\section*{Electrode heating by a ballistic breakdown contact}

A breakdown path through a gate oxide is called ballistic here if electrons cross it without losing energy. The electrical power then turns into heat in the two electrodes. The temperature of a contact depends on how much of that power its electrode receives and on how deep inside the electrode the heat is released. The first calculation below is wrong on purpose; it is then diagnosed and mended. At each \textbf{Predict}, write down an answer before reading on.

\section{The model}

The system is a model of an HfO$_2$ breakdown path between two TiN electrodes. At a voltage $V = 1$~V it carries a current $I = 100$~$\mu$A. Both $V$ and $I$ are counted positive, $e>0$ is the elementary charge, and the net flow of electrons runs from electrode 1, the emitter, to electrode 2, the collector. We want the steady temperature of the contact in electrode 2. The premises are these.

\begin{enumerate}
\item The whole voltage drops across the path, so the electrochemical potentials of the electrodes obey $\mu_1-\mu_2=eV$. Each electron keeps its energy $E$ while it crosses.

\item The two electrodes are identical half-spaces. In each, $r$ is the distance from the centre of the mouth of the path, and heat conduction is treated in the region $r\ge a$, where $a$ is the contact radius. The contact temperature is $T(a)$.

\item The power that an electrode receives relaxes into heat outside $r=a$, with a density per unit volume
\begin{equation}
q(r)=C\,\frac{\exp[-(r-a)/d]}{r^2},\qquad r\ge a .
\label{eq:shape}
\end{equation}
Here $d$ is the relaxation length and $C$ is a constant to be fixed. The energy brought in by the carriers is counted in $q$, and there is no other heat source.

\item Heat moves by Fourier's law with a constant thermal conductivity $k$. No heat is conducted across $r=a$ or across the flat face of the electrode. Far from the contact the temperature is $T_0=300$~K.

\item The transmission $\tau$ of the path, summed over its channels, does not depend on energy. The electrons incident on it from the two sides have Fermi distributions $f_1$ and $f_2$ with a common temperature $T_e$.
\end{enumerate}

We assume the round values $k=20$~W/(m\,K), $a=1$~nm and $d=5$~nm. They are parameters of the model, so every temperature below belongs to the model and is no measured property of TiN or HfO$_2$.

A radial heat flow runs parallel to the flat face and so meets the boundary condition there. Since the source is also radially symmetric, we seek the rise $\Delta T(r)=T(r)-T_0$ as a function of $r$. We shall need the exponential integral
\begin{equation}
E_1(x)=\int_x^\infty \frac{\exp(-t)}{t}\,\mathrm{d}t,\qquad x>0 .
\label{eq:E1}
\end{equation}

\section{A wrong attempt}

\textbf{This attempt is wrong, and so is its answer.} One of its lines is false, and the lines after it inherit the fault. Try to catch that line as it passes.

\paragraph{Step 1.} The voltage source delivers the power
\begin{equation}
IV=100\ \mu\mathrm{W}.
\label{eq:supply}
\end{equation}

\paragraph{Step 2.} The attempt argues that the path keeps none of this power, that the full current flows in each electrode, and that each electrode borders on the full voltage drop. It therefore sets the powers received by the electrodes to
\begin{equation}
P_1=P_2=IV \qquad \text{(wrong attempt)}.
\label{eq:slip}
\end{equation}

\paragraph{Predict.} What is the volume of a thin shell of radius $r$ in a half-space, and what value of $C$ follows from it?

\paragraph{Step 3.} The shell is a hemisphere of volume $2\pi r^2\,\mathrm{d}r$. Its factor $r^2$ cancels the one in Eq.~\eqref{eq:shape}, so that
\begin{equation}
\int_a^\infty q(r)\,2\pi r^2\,\mathrm{d}r=2\pi C d .
\label{eq:norm}
\end{equation}
Setting this equal to the power of Step 2 gives $C=IV/(2\pi d)$.

\paragraph{Step 4.} Let $Q(r)$ be the heat conducted outward per unit time through the hemisphere of radius $r$. In the steady state, with nothing conducted across $r=a$, it equals the power released between $a$ and $r$:
\begin{equation}
Q_{\mathrm w}(r)=IV\left\{1-\exp[-(r-a)/d]\right\}.
\label{eq:Qwrong}
\end{equation}
The subscript w marks results of the wrong attempt.

\paragraph{Predict.} Fourier's law reads $Q=-2\pi k r^2\,\mathrm{d}T/\mathrm{d}r$. Which integral gives the contact temperature, and how can it be brought to the form of Eq.~\eqref{eq:E1}?

\paragraph{Step 5.} Integrate the temperature gradient from $a$ to infinity. The integral that appears can be done by parts, with $-1/r$ as the antiderivative of $1/r^2$. The boundary term vanishes at infinity because of $1/r$, and at $r=a$ because the numerator is zero there. What remains is
\begin{equation}
\int_a^\infty\frac{1-\exp[-(r-a)/d]}{r^2}\,\mathrm{d}r
=\frac1d\int_a^\infty\frac{\exp[-(r-a)/d]}{r}\,\mathrm{d}r
=\frac{\exp(a/d)\,E_1(a/d)}{d},
\label{eq:parts}
\end{equation}
where the last step uses $t=r/d$. The attempt ends with
\begin{equation}
\Delta T_{\mathrm w}(a)=\frac{IV}{2\pi k d}\,\exp(a/d)\,E_1(a/d)=238\ \mathrm{K}
\qquad\text{(wrong)},
\label{eq:wrong}
\end{equation}
which puts both contacts at $538$~K.

\section{The symptom}

\paragraph{Predict.} Three checks are at hand: the units, the limit of a short relaxation length, and the energy balance of the whole device. Which of them exposes the fault?

\paragraph{The units.} The product $kd$ has the unit W/K, and the factor that depends on $a/d$ is a pure number. Equation~\eqref{eq:wrong} is therefore a temperature, and this check is passed.

\paragraph{The limit.} Substituting $r=a+\xi d$ in the middle integral of Eq.~\eqref{eq:parts} gives
\begin{equation}
\frac{\exp(a/d)\,E_1(a/d)}{d}=\int_0^\infty\frac{\exp(-\xi)}{a+\xi d}\,\mathrm{d}\xi .
\label{eq:average}
\end{equation}
As $d\to0$ the right side tends to $1/a$, and the attempt gives $IV/(2\pi k a)$. The same rise follows from Fourier's law when a constant heat flow $Q=IV$ is fed in at $r=a$. This check is passed too. It compares two calculations that were given the same power, so it cannot tell whether that power was right.

\paragraph{The energy balance.} In the steady state no part of the device stores additional energy. The heat leaving through two large hemispheres, one in each electrode, must therefore tend to the power $IV$ that the source delivers. Equation~\eqref{eq:Qwrong}, applied to both electrodes, gives instead
\begin{equation}
\lim_{r\to\infty}2\,Q_{\mathrm w}(r)=2IV=200\ \mu\mathrm{W}.
\label{eq:symptom}
\end{equation}
This is the symptom: the device takes in $100$~$\mu$W and gives out $200$~$\mu$W, in conflict with the first law of thermodynamics.

The conflict is already present close to the contact. The combined outflow $2Q_{\mathrm w}(r)$ equals $IV$ where the exponential has fallen to $1/2$, at
\begin{equation}
r_*=a+d\ln2=4.47\ \mathrm{nm}.
\label{eq:rstar}
\end{equation}
Any pair of hemispheres larger than this carries away more heat than the source supplies.

\section{The faulty line}

\paragraph{Predict.} The conductivity does not appear in Eq.~\eqref{eq:symptom}, and neither do $a$ and $d$. Which step does that leave under suspicion?

\paragraph{Answer.} Steps 3 to 5 take the power handed to an electrode, spread it out and conduct it away without changing its total. Step 1 is the power of the source. The fault is in Step 2: Eq.~\eqref{eq:slip} assigns the entire power $IV$ to both electrodes at once.

The current is indeed the same in both electrodes. The voltage, however, is a difference between the two electrodes, and an electron passes through that difference once. A net number $I/e$ of electrons cross per unit time, and the source spends $eV$ on each. Equation~\eqref{eq:slip} has each of them release $eV$ in the emitter and another $eV$ in the collector. The line has to be replaced by
\begin{equation}
P_1+P_2=IV .
\label{eq:sum}
\end{equation}
This is one equation for two unknowns. The division of the power must come from the energies at which the electrons cross.

\section{The mended derivation}

\subsection*{The heat left by one electron}

\paragraph{Predict.} An electron of energy $E$, with $\mu_2<E<\mu_1$, crosses from the emitter to the collector. How much heat appears in the collector? Does any appear in the emitter, which the electron has left?

\paragraph{Answer.} When a reservoir at electrochemical potential $\mu$ gains energy $\delta U$ and $\delta N$ electrons, it receives the heat $\delta U-\mu\,\delta N$. The collector gains the energy $E$ and one electron, so its heat is $E-\mu_2$. The emitter loses the energy $E$ and one electron, so its heat is $\mu_1-E$: the electron leaves an empty state below $\mu_1$, and refilling that state releases energy. The two parts add up to
\begin{equation}
(\mu_1-E)+(E-\mu_2)=eV
\label{eq:one}
\end{equation}
for every $E$, in agreement with Eq.~\eqref{eq:sum}.

\subsection*{The sum over electrons}

For elastic transport with two spin directions, the Landauer formula gives the net number of electrons crossing per unit time and unit energy as $(2/h)\,\tau\,(f_1-f_2)$, where $h$ is Planck's constant. Measure energy from the middle of the bias window, $\varepsilon=E-(\mu_1+\mu_2)/2$. The heats per electron become $eV/2-\varepsilon$ in the emitter and $eV/2+\varepsilon$ in the collector. With integrals over all $\varepsilon$,
\begin{equation}
I=\frac{2e}{h}\int\tau\,(f_1-f_2)\,\mathrm{d}\varepsilon,\qquad
P_{1,2}=\frac2h\int\left(\frac{eV}{2}\mp\varepsilon\right)\tau\,(f_1-f_2)\,\mathrm{d}\varepsilon ,
\label{eq:landauer}
\end{equation}
where the upper sign belongs to electrode 1. Let $\bar\varepsilon$ be the mean of $\varepsilon$ with the weight $\tau(f_1-f_2)$. Then
\begin{equation}
P_{1,2}=IV\left(\frac12\mp\frac{\bar\varepsilon}{eV}\right).
\label{eq:split}
\end{equation}

\paragraph{Predict.} What is $\bar\varepsilon$ under premise 5? Does it depend on the temperature $T_e$?

\paragraph{Answer.} Write $\theta=k_BT_e$, with $k_B$ Boltzmann's constant. The difference of the two Fermi functions is
\begin{equation}
f_1-f_2=\frac{1}{\exp[(\varepsilon-eV/2)/\theta]+1}-\frac{1}{\exp[(\varepsilon+eV/2)/\theta]+1}
=\frac{\sinh(eV/2\theta)}{\cosh(\varepsilon/\theta)+\cosh(eV/2\theta)} .
\label{eq:window}
\end{equation}
It is even in $\varepsilon$. With constant $\tau$ the weight is even as well, so $\bar\varepsilon=0$ at any common temperature. Each electrode receives
\begin{equation}
P=P_1=P_2=\frac{IV}{2}=50\ \mu\mathrm{W}.
\label{eq:half}
\end{equation}
Identical electrodes that receive equal powers reach equal temperatures, which is consistent with the common $T_e$ of premise 5.

The function $f_1$ is $f_2$ shifted by $eV$, and each falls from 1 to 0, so the area between them is $eV$. Equation~\eqref{eq:landauer} then gives $I=(2e^2/h)\,\tau V$. The given current and voltage correspond to a summed transmission $\tau=1.29$.

\subsection*{The temperature}

\paragraph{Predict.} With the power $P$ in place of $IV$, what are the source and the heat flow? Where is the electrode hottest, and what is the temperature gradient at that place?

\paragraph{Answer.} Equation~\eqref{eq:norm} now gives $C=P/(2\pi d)$, so
\begin{equation}
q(r)=\frac{P}{2\pi d}\,\frac{\exp[-(r-a)/d]}{r^2},\qquad
-2\pi k r^2\,\frac{\mathrm{d}T}{\mathrm{d}r}=Q(r)=P\left\{1-\exp[-(r-a)/d]\right\}.
\label{eq:flow}
\end{equation}
The flow $Q$ is zero at $r=a$ and positive beyond it. The temperature therefore starts with zero slope at the contact and falls outward: the contact is the hottest place.

Integrate from $r$ to infinity, by parts as in Eq.~\eqref{eq:parts}. This time the boundary term at the lower limit survives:
\begin{equation}
\Delta T(r)=\frac{P}{2\pi k}\left\{\frac{1-\exp[-(r-a)/d]}{r}+\frac{\exp(a/d)\,E_1(r/d)}{d}\right\}.
\label{eq:profile}
\end{equation}
The first term comes from the heat released inside the radius $r$, and the second from the heat released outside it. At $r=a$ the first term vanishes, and the contact temperature rise is
\begin{equation}
\boxed{\;\Delta T(a)=R_{\mathrm{th}}P=\frac{P}{2\pi k d}\,\exp(a/d)\,E_1(a/d)\;}
\label{eq:result}
\end{equation}
which also defines the thermal resistance $R_{\mathrm{th}}$. Here $P$ is the power that relaxes in the one electrode considered. Equation~\eqref{eq:result} holds under premises 2 to 4 for any such $P$; the value $P=IV/2$ rests on premises 1 and 5 in addition.

By Eq.~\eqref{eq:average}, $R_{\mathrm{th}}$ is the average of $1/(2\pi k r)$ over the radii at which the heat is released. It falls steadily as $d$ grows, from $1/(2\pi k a)$ at $d\to0$ towards zero at $d\to\infty$.

\paragraph{Predict.} Does the mended result pass the check that the wrong attempt failed?

\paragraph{Answer.} It does. By Eq.~\eqref{eq:flow} the outflow from each electrode tends to $P$, and the two together carry away $2P=IV$.

A second route leads to the same temperature. No heat crosses the flat faces, so the two identical half-spaces can be put together into one full space without changing their temperatures. That space receives the whole power $IV$, and its shells have the area $4\pi r^2$. Repeating Steps 3 to 5 gives
\begin{equation}
\Delta T(a)=\frac{IV}{4\pi k d}\,\exp(a/d)\,E_1(a/d),
\label{eq:full}
\end{equation}
which is Eq.~\eqref{eq:result} with $P=IV/2$. The wrong attempt combined the power of the whole device with the solid angle of half of it.

\section{The size of the error}

\paragraph{Predict.} By what factor is the wrong temperature rise too large? Could another choice of $k$, $a$ or $d$ reduce that factor?

\paragraph{Answer.} Dividing Eq.~\eqref{eq:wrong} by Eq.~\eqref{eq:result} cancels the thermal resistance:
\begin{equation}
\frac{\Delta T_{\mathrm w}(a)}{\Delta T(a)}=\frac{IV}{P}=2 .
\label{eq:ratio}
\end{equation}
The factor is independent of $k$, $a$ and $d$.

For the model TiN electrode receiving $50$~$\mu$W from the HfO$_2$ path, $a/d=0.20$ and $\exp(a/d)E_1(a/d)=1.49$. The prefactor is $P/(2\pi k d)=79.6$~K, and the thermal resistance is $R_{\mathrm{th}}=2.38$~K/$\mu$W. The two calculations compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong attempt & Mended \\
\hline
Power into one electrode ($\mu$W) & 100 & 50 \\
Heat leaving both electrodes ($\mu$W) & 200 & 100 \\
Contact temperature rise (K) & 238 & 119 \\
Contact temperature (K) & 538 & 419 \\
\hline
\end{tabular}
\end{center}

The slip makes the contact too hot by $119$~K, an error as large as the correct rise itself.

\paragraph{Predict.} Suppose that the time $t_f$ to further failure of the contact follows an Arrhenius law in the contact temperature. Is the projected time also off by a factor of 2?

\paragraph{Answer.} Take $t_f=t_0\exp[E_a/(k_BT)]$, with a fixed prefactor $t_0$ and an assumed activation energy $E_a=1$~eV. With $T_c$ the mended contact temperature and $T_{\mathrm w}$ the wrong one,
\begin{equation}
\frac{t_f(T_c)}{t_f(T_{\mathrm w})}=\exp\left[\frac{E_a}{k_B}\left(\frac1{T_c}-\frac1{T_{\mathrm w}}\right)\right]=457.
\label{eq:life}
\end{equation}
The temperature enters through an exponent, and in this model the wrong attempt projects a life that is too short by a factor of more than a hundred. Unlike the factor in Eq.~\eqref{eq:ratio}, this one depends on the assumed $k$, $a$, $d$ and $E_a$.

\section{Two further predictions}

\paragraph{Predict: an unequal division.} Replace premise 5 by two others. The occupations are sharp steps, so that $f_1-f_2$ is 1 for $|\varepsilon|<eV/2$ and 0 outside. Within that window the transmission is $\tau=\tau_0[1+s\,\varepsilon/(eV)]$, where $|s|\le2$ keeps it from being negative. At the same $I$ and $V$, which electrode is hotter for $s>0$, and how large is the error of Eq.~\eqref{eq:slip} in each?

\paragraph{Answer.} With $z=\varepsilon/(eV)$, the mean energy follows from
\begin{equation}
\frac{\bar\varepsilon}{eV}=\frac{\int_{-1/2}^{1/2}z\,(1+sz)\,\mathrm{d}z}{\int_{-1/2}^{1/2}(1+sz)\,\mathrm{d}z}=\frac{s}{12},
\qquad\text{so}\qquad
P_{1,2}=IV\left(\frac12\mp\frac{s}{12}\right).
\label{eq:slope}
\end{equation}
For $s>0$ more electrons cross high in the window, and the collector is the hotter electrode. An assumed slope $s=1$ gives rises of $139$~K in the collector and $99.0$~K in the emitter. The wrong attempt overestimates them by factors of $1.71$ and $2.40$.

For identical electrodes, Eqs.~\eqref{eq:sum} and \eqref{eq:result} give a check that holds for any division of the power:
\begin{equation}
\Delta T_1(a)+\Delta T_2(a)=R_{\mathrm{th}}\,IV .
\label{eq:sumrule}
\end{equation}
The value that the wrong attempt gave to each contact is the sum of the two correct rises. When both rises are positive, the smaller is at most half of that sum, so the slip overestimates at least one of them by a factor of 2 or more.

\paragraph{Predict: a fit that hides the slip.} Return to the equal division. Someone knows the correct rise of $119$~K and makes Eq.~\eqref{eq:wrong} reproduce it by adjusting either $k$ or $d$. What values result, and is the symptom cured?

\paragraph{Answer.} The fit has to halve $R_{\mathrm{th}}$. Since $R_{\mathrm{th}}$ is proportional to $1/k$, adjusting the conductivity gives $2k=40$~W/(m\,K). Adjusting the relaxation length instead means solving
\begin{equation}
\frac{\exp(a/d')\,E_1(a/d')}{d'}=\frac12\,\frac{\exp(a/d)\,E_1(a/d)}{d}
\label{eq:fit}
\end{equation}
for $d'$. There is one solution, because $R_{\mathrm{th}}$ falls steadily to zero with growing relaxation length. It is $d'=16.1$~nm, or $3.23$ times the assumed $d$. Either fit reproduces the contact temperature with a wrong parameter. Neither changes Eq.~\eqref{eq:symptom}, which contains no $k$ and no $d$: the fitted device still gives out twice the power that it takes in.

The contact temperature rise $\Delta T(a)$ is plotted against the relaxation length for both calculations, at fixed $IV=100$~$\mu$W, $k=20$~W/(m\,K) and $a=1$~nm. The wrong rise is twice the mended one at every $d$; as $d\to0$ the curves level off at $796$~K and $398$~K. The fit only slides along the wrong curve until, at $d'=16.1$~nm, it meets the rise of $119$~K that the mended curve has at the assumed $d=5$~nm.

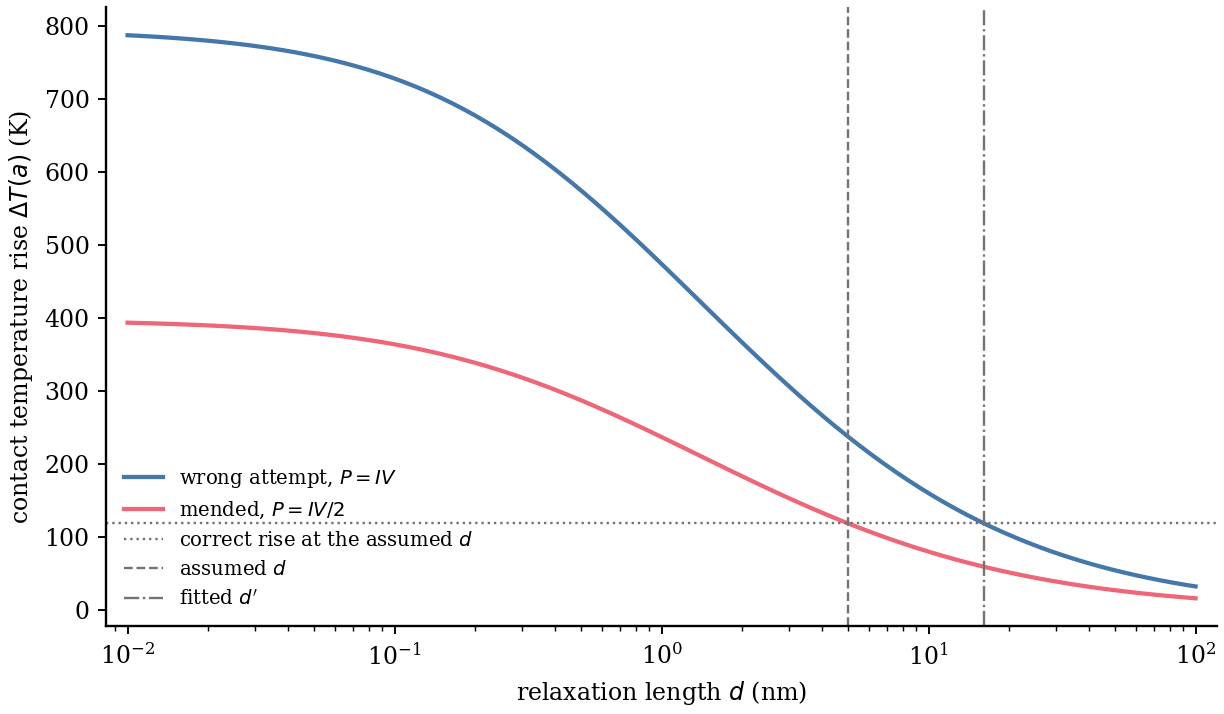

